# Appendix: Thermal narrowing of a small-polaron band by diagonal transitions

## 1. Model, conventions and result

One electron moves on a ring of $N$ metal sites with spacing $a$ in a model memory oxide. $N$ is even and at least 22. An oxygen ion of mass $M$ sits at height $d$ above each site and vibrates perpendicular to the chain with angular frequency $\omega$. The displacement of ion $m$ is $\xi_m$ and its momentum is $p_m$. The Hamiltonian is

$$H=-J\sum_n\left(c_{n+1}^\dagger c_n+c_n^\dagger c_{n+1}\right)-\sum_{n,m}f_{m-n}\,\xi_m\,c_n^\dagger c_n+\sum_m\left(\frac{p_m^2}{2M}+\frac{M\omega^2\xi_m^2}{2}\right),$$

with $J>0$. The force between the electron and an ion $l$ sites away is taken as the screened Fröhlich form

$$f_l=\kappa\,\frac{e^{-r_l/R}}{r_l^3},\qquad r_l=\sqrt{d^2+l^2a^2},\qquad |l|\le 10,$$

and $f_l=0$ for larger $|l|$. Here $R$ is the screening length, and the constant $\kappa>0$ absorbs the fixed height $d$ that enters when the force is projected on the direction of vibration. Site indices are taken modulo $N$. The force is real and even, $f_l=f_{-l}$.

The Fourier transform $f_q=\sum_l f_l e^{-iqla}$, with $q=2\pi k/(Na)$ and $k=0,\dots,N-1$, is therefore real and even. The polaron shift $E_p$, the coupling $g^2$ and the range factor $\gamma$ are defined by

$$E_p=\frac{1}{2M\omega^2}\sum_l f_l^2,\qquad g^2=\frac{E_p}{\hbar\omega},\qquad \gamma=\frac{\sum_q f_q^2\,(1-\cos qa)}{\sum_q f_q^2}.$$

Parseval's theorem, applied to $f_l$ and to its copy shifted by one site, gives the same factor in real space:

$$\gamma=1-\frac{\sum_l f_l f_{l-1}}{\sum_l f_l^2}=\frac{\sum_l (f_l-f_{l-1})^2}{2\sum_l f_l^2}.$$

Let $T$ be the temperature, $k_B$ the Boltzmann constant and $\theta=\hbar\omega/k_BT$. The hop that leaves all phonon numbers unchanged has the thermally averaged amplitude

$$\boxed{J_{\rm eff}=J\exp\left[-\gamma g^2\coth\frac{\hbar\omega}{2k_BT}\right]}$$

and the hop that exchanges phonons has, in the classical limit, the activation energy

$$\boxed{E_a=\frac{\gamma E_p}{2}}$$

If the force is local, $f_l=0$ for $l\ne0$, the overlap $\sum_l f_lf_{l-1}$ vanishes and $\gamma=1$. For the force above all nonzero $f_l$ are positive, so the overlap is positive and $\gamma<1$. The second real-space form shows that $\gamma>0$, because $f_l$ is not constant around the ring.

## 2. First derivation: canonical transformation and number states

**Phonon operators.** Write

$$\xi_m=\sum_q\sqrt{\frac{\hbar}{2M\omega N}}\;e^{iqma}\left(b_q+b_{-q}^\dagger\right),\qquad g_q=\frac{f_q}{\sqrt{2NM\hbar\omega^3}}.$$

Since $f_q$ is even, relabelling $q\to-q$ in the creation part turns the coupling into

$$-\hbar\omega\sum_n c_n^\dagger c_n\sum_q g_q\left(e^{iqna}b_q+e^{-iqna}b_q^\dagger\right).$$

Parseval's theorem gives $\sum_q g_q^2=\sum_l f_l^2/(2M\hbar\omega^3)=E_p/\hbar\omega=g^2$.

**Removing the coupling.** Define

$$S=\sum_n c_n^\dagger c_n\,S_n,\qquad S_n=\sum_q g_q\left(e^{iqna}b_q-e^{-iqna}b_q^\dagger\right).$$

From $[b_q,b_q^\dagger]=1$ it follows that, with the electron on site $n$, $e^{S}b_qe^{-S}=b_q+g_qe^{-iqna}$. Insertion into the phonon energy and the coupling cancels the terms linear in $b_q$ and leaves $\sum_q\hbar\omega\,b_q^\dagger b_q-E_p$, apart from the constant zero-point energy. The hop becomes

$$e^{S}c_{n+1}^\dagger c_ne^{-S}=c_{n+1}^\dagger c_n\,e^{S_{n+1}}e^{-S_n}.$$

The commutator $[S_{n+1},S_n]=-2i\sum_q g_q^2\sin qa$ vanishes because $g_q^2$ is even. The two exponentials therefore combine to

$$X=e^{S_{n+1}-S_n}=\prod_q\exp\left(u_qb_q^\dagger-u_q^*b_q\right),\qquad u_q=g_qe^{-iqna}\left(1-e^{-iqa}\right),$$

with $|u_q|^2=2g_q^2(1-\cos qa)$. By the definition of $\gamma$,

$$\sum_q|u_q|^2=2\gamma g^2 .$$

**Diagonal element of one mode.** The index $q$ is dropped for a moment. The commutator of $ub^\dagger$ with $-u^*b$ is the number $|u|^2$, so

$$e^{ub^\dagger-u^*b}=e^{-|u|^2/2}\,e^{ub^\dagger}e^{-u^*b}.$$

Expanding both exponentials between states with $\nu$ phonons keeps the terms with equally many creation and annihilation operators:

$$\langle\nu|e^{ub^\dagger-u^*b}|\nu\rangle=e^{-|u|^2/2}\sum_{k=0}^{\nu}\frac{(-|u|^2)^k}{k!}\binom{\nu}{k}.$$

**Thermal average.** The occupation probability is $(1-z)z^\nu$ with $z=e^{-\theta}$. The binomial series gives

$$(1-z)\sum_{\nu\ge k}z^\nu\binom{\nu}{k}=\left(\frac{z}{1-z}\right)^k=n_B^k,\qquad n_B=\frac{1}{e^\theta-1}.$$

The double sum converges absolutely, so the order of summation may be exchanged. The sum over $k$ is then an exponential series, and

$$\left\langle e^{ub^\dagger-u^*b}\right\rangle=e^{-|u|^2(n_B+1/2)}=\exp\left[-\frac{|u|^2}{2}\coth\frac{\theta}{2}\right].$$

The modes are independent, so their averages multiply:

$$\langle X\rangle=\exp\left[-\frac12\coth\frac\theta2\sum_q|u_q|^2\right]=\exp\left[-\gamma g^2\coth\frac\theta2\right].$$

This is $J_{\rm eff}/J$. Replacing $X$ by its average leaves a chain with hopping amplitude $J_{\rm eff}$. Its Bloch states have the energies $-E_p-2J_{\rm eff}\cos ka$, where $k$ now denotes the electron's wave number, and the band is $4J_{\rm eff}$ wide.

**Activation energy.** The classical rate of a hop to one neighbour is defined, to second order in $J$, by

$$W_{\rm cl}=\frac{J^2}{\hbar^2}\int_{-\infty}^{\infty}C_{\rm cl}(t)\,dt,$$

where $C_{\rm cl}(t)$ is the limit for $\hbar\omega\to0$ of the correlation function $C(t)=\langle X^\dagger(t)X(0)\rangle$.

In each mode $X^\dagger(t)$ is a displacement by $-ue^{i\omega t}$. Its product with the displacement by $u$ is a displacement by $u(1-e^{i\omega t})$ times the phase factor $e^{-i|u|^2\sin\omega t}$. With the thermal average just found and $|1-e^{i\omega t}|^2=2(1-\cos\omega t)$,

$$C(t)=\exp\left\{-2\gamma g^2\left[\coth\frac\theta2\,(1-\cos\omega t)+i\sin\omega t\right]\right\}.$$

Now let $\hbar\omega\to0$ at fixed $E_p$, $T$ and $t/\hbar$. With $\lambda=2\gamma E_p$ the correlation function tends to

$$C_{\rm cl}(t)=\exp\left[-\frac{i\lambda t}{\hbar}-\frac{\lambda k_BT\,t^2}{\hbar^2}\right].$$

The Gaussian integral gives

$$W_{\rm cl}=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;e^{-\lambda/4k_BT}.$$

The energy in the Boltzmann factor is $E_a=\lambda/4=\gamma E_p/2$.

## 3. Second derivation: displaced wells and Mehler's formula

This route works with the positions of the ions. It uses neither the transformation $e^S$ nor phonon operators.

**Wells.** With the electron held on site $n$, the potential energy of the ions is

$$V_n=\sum_m\left(\frac{M\omega^2\xi_m^2}{2}-f_{m-n}\xi_m\right)=\frac{M\omega^2}{2}\sum_m\left(\xi_m-\xi_m^{(n)}\right)^2-E_p,\qquad \xi_m^{(n)}=\frac{f_{m-n}}{M\omega^2}.$$

A hop from $n$ to $n+1$ shifts the minimum for ion $m$ by $\Delta_m=\xi_m^{(n+1)}-\xi_m^{(n)}$. Translation invariance and the real-space form of $\gamma$ give

$$\sum_m\Delta_m^2=\frac{1}{M^2\omega^4}\sum_l(f_l-f_{l-1})^2=\frac{2\gamma}{M^2\omega^4}\sum_l f_l^2=\frac{4\gamma E_p}{M\omega^2}.$$

**Overlap with equal phonon numbers.** The ionic states in well $n$ are products of oscillator functions $\varphi_{\nu_m}(\xi_m-\xi_m^{(n)})$. States with the same numbers $\nu_m$ in the two wells have the same energy. The hopping operator does not act on the ions, so its matrix element between two such states is $-J$ times the product of the overlaps

$$O_\nu(\Delta_m)=\int\varphi_\nu\left(\xi-\xi_m^{(n+1)}\right)\varphi_\nu\left(\xi-\xi_m^{(n)}\right)d\xi .$$

**Thermal sum.** Measure lengths in units of $\sqrt{\hbar/M\omega}$, and write $\delta_m=\Delta_m\sqrt{M\omega/\hbar}$. Mehler's formula, valid for $|z|<1$, reads

$$\sum_{\nu=0}^\infty z^\nu\varphi_\nu(y)\varphi_\nu(y')=\frac{1}{\sqrt{\pi(1-z^2)}}\exp\left[-\frac{1-z}{1+z}\frac{(y+y')^2}{4}-\frac{1+z}{1-z}\frac{(y-y')^2}{4}\right].$$

For $z=e^{-\theta}$ the two fractions are $\tanh(\theta/2)$ and $\coth(\theta/2)$. In the overlap, $y$ and $y'$ are the distances of one ion position from the two minima. Their difference is fixed at $\pm\delta_m$, and their mean $s=(y+y')/2$ runs over the real axis. Hence

$$(1-z)\sum_\nu z^\nu O_\nu=\frac{1-z}{\sqrt{\pi(1-z^2)}}\;e^{-(\delta_m^2/4)\coth(\theta/2)}\int_{-\infty}^{\infty}e^{-s^2\tanh(\theta/2)}ds .$$

The integral is $\sqrt{\pi(1+z)/(1-z)}$, which cancels the prefactor. What remains is $\exp[-(\delta_m^2/4)\coth(\theta/2)]$.

The ions are independent oscillators, so the factors multiply:

$$\frac{J_{\rm eff}}{J}=\exp\left[-\frac{M\omega}{4\hbar}\coth\frac\theta2\sum_m\Delta_m^2\right]=\exp\left[-\frac{\gamma E_p}{\hbar\omega}\coth\frac{\hbar\omega}{2k_BT}\right].$$

Since $E_p/\hbar\omega=g^2$, this is the first boxed result.

**Activation energy.** Treat the ions as classical and let the electron hop while they stand still. Energy conservation then requires $V_n=V_{n+1}$. Both wells have the same depth and curvature, so this condition describes the plane that bisects the line between the two minima at a right angle. The point of the plane nearest to either minimum is the midpoint, whose energy above the minimum is

$$E_a=\frac{M\omega^2}{2}\sum_m\left(\frac{\Delta_m}{2}\right)^2=\frac{M\omega^2}{8}\,\frac{4\gamma E_p}{M\omega^2}=\frac{\gamma E_p}{2}.$$

Displacements within the plane add their own quadratic energy, which does not depend on the distance between the wells. Integration of the Boltzmann weight over the plane therefore keeps the factor $e^{-E_a/k_BT}$.

## 4. What each route assumes

**Both routes** take one electron, a coupling linear in the displacements and diagonal in the site index, harmonic ions of one common frequency, and a $J$ that does not depend on the displacements. The phonon weights are those at $J=0$, so $J_{\rm eff}$ is the averaged amplitude to first order in $J$.

**The first route** assumes in addition:

- canonical commutation relations for the modes $b_q$ and a Bose distribution of the transformed phonons;
- an even force, which makes $f_q$ real in the form written here;
- for $E_a$, a rate of second order in $J$ and the limit $\hbar\omega\to0$, taken in the correlation function before the time integral.

**The second route** assumes in addition:

- oscillator wave functions of equal mass and frequency in both wells, with equal occupation probabilities for equal phonon numbers;
- $\theta>0$, so that $z<1$ and Mehler's formula applies;
- for $E_a$, classical ions that keep their positions during the hop. This argument gives the Boltzmann factor and leaves the prefactor of the rate undetermined.

The first route counts phonons in the modes $q$, the second at the ions $m$. Individual diagonal elements can differ between these two bases. Their thermal averages agree: with one common frequency the thermal weight depends on the total phonon number, and both averages are the same trace of the thermal density operator times $X$.

## 5. Evaluation for the model chain

The assumed parameters are $a=$ 0.3 nm, $d=$ 0.25 nm, $R=$ 0.3 nm, $\hbar\omega=$ 60 meV, $E_p=$ 0.3 eV and $J=$ 100 meV. They give $g^2=$ 5. The table compares the screened force with a local force and with the unscreened force, $R\to\infty$. In each row $\kappa$ is adjusted so that $E_p$ keeps its assumed value.

| Force | $\gamma$ | $J_{\rm eff}$ at 300 K (meV) | $J_{\rm eff}$ at 500 K (meV) | $E_a$ (meV) |
|---|---|---|---|---|
| local | 1 | 0.227 | 0.0247 | 150 |
| screened | 0.684 | 1.56 | 0.342 | 103 |
| unscreened | 0.513 | 4.39 | 1.41 | 77.0 |

From the local to the unscreened row $\gamma$ falls, the hopping amplitude rises at both temperatures and the activation energy drops. With the screened force the band is 6.22 meV wide at 300 K and 1.37 meV wide at 500 K. At the lower temperature the screened amplitude is 6.86 times the local one. This ratio equals $\exp[(1-\gamma)g^2\coth(\hbar\omega/2k_BT)]$, because $E_p$ is the same in both rows. These values belong to the model chain with its assumed parameters.

Temperature $T$ is varied along the horizontal axis, and $J_{\rm eff}$ is plotted on a logarithmic scale for the three forces, with $a=$ 0.3 nm, $d=$ 0.25 nm, $\hbar\omega=$ 60 meV, $E_p=$ 0.3 eV and $J=$ 100 meV held fixed, and $R=$ 0.3 nm for the screened force. Each curve is nearly flat at low temperature and falls as $T$ rises. The local force gives the steepest fall and the unscreened force the gentlest, so the ratios between the amplitudes grow with temperature.

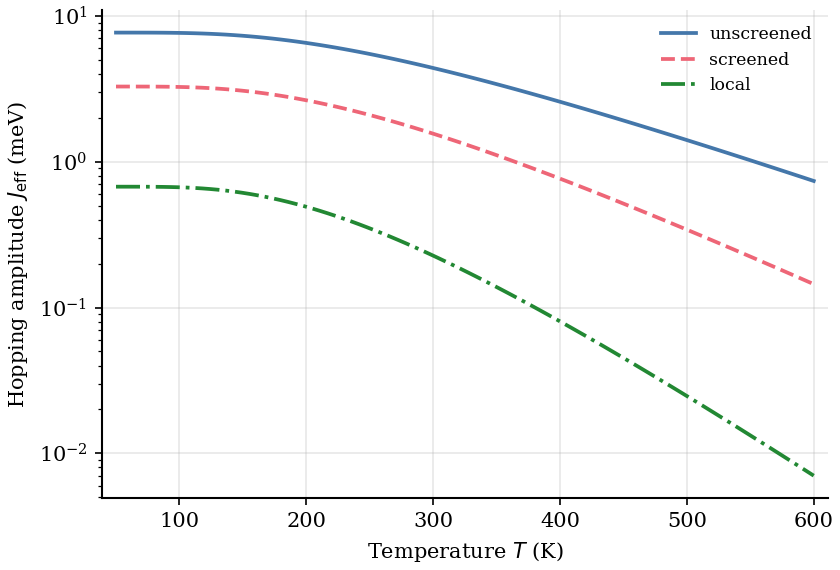

